## Can two planes of charge reproduce the depletion loss of a polysilicon capacitor electrode?

**Question.** My storage capacitor has a node of phosphorus-doped polysilicon, an oxide-nitride dielectric and a metallic counter electrode. With the node positive, donors near the dielectric lose their electrons, and the capacitance per area is supposed to fall as

$$C(V)=\frac{C_i}{\sqrt{1+\dfrac{2C_i^2V}{qN\varepsilon_s}}}.$$

Here $C_i$ is the dielectric capacitance per area, $N$ the donor density, $\varepsilon_s$ the permittivity of the node, $q>0$ the elementary charge, and $V$ the total voltage of the node against the counter electrode, counted from flat band. I can follow the integration of Poisson's equation, but I would like a model with a couple of charges that I can solve completely. Does such a model give this square root exactly? And does $C$ tell me how much charge I lose?

---

**Answer.** Yes: two donor planes suffice. At the voltage that empties the first plane, the centred charge-voltage slope of the model equals the formula exactly. The formula gives the small-signal capacitance $C=dQ/dV$; the relative loss of stored charge is smaller, as shown below.

### The model

Divide the part of the node next to the dielectric into two slabs of thickness $a$. Gather the donors of each slab in its central plane, at depths $a/2$ and $3a/2$. Each plane then has the donor charge per area

$$\sigma=qNa.$$

Electrons can leave a plane until it carries the full charge $\sigma$. Let $s_1$ and $s_2$ be the positive charges per area on the planes, with $0\le s_j\le\sigma$. The rest of the node stays neutral, the counter electrode carries $-(s_1+s_2)$, and the energy of the electrons is purely electrostatic.

By Gauss's law the displacement is $s_1+s_2$ from the counter electrode to plane 1, $s_2$ between the planes, and zero beyond plane 2. Adding the field energies and subtracting the work of the voltage source gives, per area,

$$\Omega=\frac{(s_1+s_2)^2}{2C_i}+\frac{(s_1+s_2)^2a}{4\varepsilon_s}+\frac{s_2^2a}{2\varepsilon_s}-V(s_1+s_2).$$

### Closed solution

Define

$$\frac1{C_1}=\frac1{C_i}+\frac{a}{2\varepsilon_s},\qquad \frac1{C_2}=\frac1{C_i}+\frac{3a}{2\varepsilon_s}.$$

The derivatives are

$$\frac{\partial\Omega}{\partial s_1}=\frac{s_1+s_2}{C_1}-V,\qquad \frac{\partial\Omega}{\partial s_2}=\frac{s_1}{C_1}+\frac{s_2}{C_2}-V.$$

Since $1/C_2>1/C_1>0$, the quadratic form is positive definite and the minimum is unique. It has two stages:

1. For $0\le V\le V_1=\sigma/C_1$, the minimum is $s_1=C_1V$, $s_2=0$. Both derivatives vanish there.
2. For $V_1\le V\le V_2=V_1+\sigma/C_2$, it is $s_1=\sigma$, $s_2=C_2(V-V_1)$. The second derivative vanishes. The first equals $-s_2a/\varepsilon_s\le0$, so plane 1 stays at its upper limit.

The total charge $Q=s_1+s_2$ therefore rises with slope $C_1$, then with the smaller slope $C_2$. The corner voltages are

$$V_1=\frac{\sigma}{C_i}+\frac{\sigma a}{2\varepsilon_s},\qquad V_2=\frac{2\sigma}{C_i}+\frac{2\sigma a}{\varepsilon_s}.$$

At $V_1$ the slope jumps. The centred slope, taken between the empty and the doubly charged state, is

$$C_\mathrm{cen}=\frac{2\sigma}{V_2}=\frac{C_i}{1+C_ia/\varepsilon_s}.$$

Now put $V_1$ into the general formula. With $\sigma=qNa$,

$$1+\frac{2C_i^2V_1}{qN\varepsilon_s}=1+\frac{2C_ia}{\varepsilon_s}+\frac{C_i^2a^2}{\varepsilon_s^2}=\left(1+\frac{C_ia}{\varepsilon_s}\right)^2.$$

The root is rational at this voltage, and $C(V_1)=C_\mathrm{cen}$ without any expansion.

### Why the agreement is exact

For uniform doping in the full-depletion approximation, a layer of width $W$ carries $Q=qNW$. The field at depth $x$ is $qN(W-x)/\varepsilon_s$, so the layer takes up the voltage $qNW^2/(2\varepsilon_s)$. Adding the dielectric's share gives

$$V(Q)=\frac{Q}{C_i}+\frac{Q^2}{2qN\varepsilon_s},\qquad \frac1C=\frac{dV}{dQ}=\frac1{C_i}+\frac{Q}{qN\varepsilon_s}.$$

Squaring the second relation and using the first to eliminate $Q$ yields

$$\frac1{C^2}=\frac1{C_i^2}+\frac{2V}{qN\varepsilon_s},$$

which is the formula in the question. It holds for $V\ge0$ as long as $W$ does not exceed the thickness of the node.

This $V(Q)$ is a parabola. The model's points $(0,0)$, $(\sigma,V_1)$ and $(2\sigma,V_2)$ lie on it, and for a parabola the centred difference equals the derivative at the midpoint.

### Numbers

All parameters here are assumed, so the results belong to the model:

- donor density $N$: 2 × 10¹⁹ cm⁻³
- relative permittivity of the node: 12
- oxide: 2 nm thick, relative permittivity 4
- nitride: 5 nm thick, relative permittivity 7
- slab thickness $a$: 2 nm

The two dielectric layers are in series:

$$\frac1{C_i}=\frac{t_\mathrm{ox}}{\varepsilon_\mathrm{ox}}+\frac{t_\mathrm{ni}}{\varepsilon_\mathrm{ni}},$$

where $t$ is a thickness and $\varepsilon$ an absolute permittivity. This gives $C_i$ = 0.00729 F/m². The corners lie at $V_1$ = 0.939 V and $V_2$ = 2.00 V. The slopes on the two sides of $V_1$ are $C_1/C_i$ = 0.9358 and $C_2/C_i$ = 0.8293.

| At $V_1$ | Two planes | Uniform doping |
|---|---:|---:|
| $Q$ in C/m² | 0.006409 | 0.006409 |
| $C/C_i$ | 0.8793 | 0.8793 |
| $Q/(C_iV_1)$ | 0.9358 | 0.9358 |

In the first column $C$ is the centred slope $2\sigma/V_2$; in the second it is the square-root formula.

### How much charge is lost?

Dividing the parabola by $Q$ gives

$$\frac VQ=\frac1{C_i}+\frac{Q}{2qN\varepsilon_s}=\frac12\left(\frac1{C_i}+\frac1C\right).$$

For $V>0$ we have $C<C_i$, hence $C<Q/V<C_i$. At $V_1$ the small-signal capacitance is reduced by 12.1 %, but the charge by 6.42 %, both relative to a node without depletion. For the charge put on the node from flat band, use $Q/V$; for the response to a small voltage change around $V$, use $C$.

Both losses grow with voltage, and the loss of small-signal capacitance stays above the loss of stored charge for every $V>0$ shown. The curves are $1-C/C_i$ and $1-Q/(C_iV)$ for the uniformly doped node, with $N$ = 2 × 10¹⁹ cm⁻³, a relative permittivity of the node of 12 and $C_i$ = 0.00729 F/m² held fixed; the vertical line marks $V_1$.

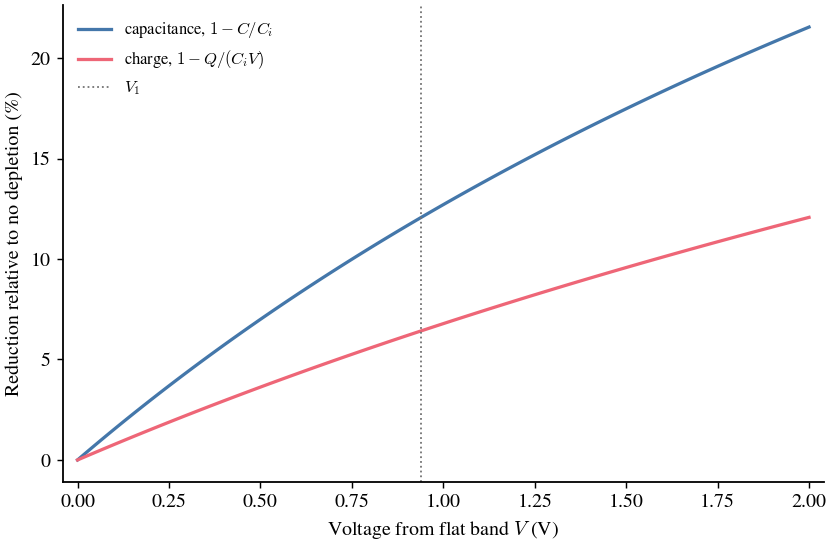

### Between the corners

The two-plane model replaces the parabola by two chords. At equal charge, its voltage is too high by at most

$$\frac{\sigma a}{8\varepsilon_s}=\frac{qNa^2}{8\varepsilon_s},$$

reached halfway along each chord. Here that is 0.0151 V.

With more planes at depths $(j-\tfrac12)a$, the same minimisation empties them in order, and the $n$th is empty at

$$V_n=\sigma\sum_{j=1}^{n}\left[\frac1{C_i}+\frac{(j-\frac12)a}{\varepsilon_s}\right]=\frac{n\sigma}{C_i}+\frac{n^2\sigma a}{2\varepsilon_s}.$$

Every corner again lies on the parabola. At fixed $N$ the voltage error between corners vanishes as $a^2$, so the chords converge to the curve of the uniformly doped node. Two planes are the smallest number that provides a corner with a chord on each side, and hence a centred slope to compare with $C(V)$.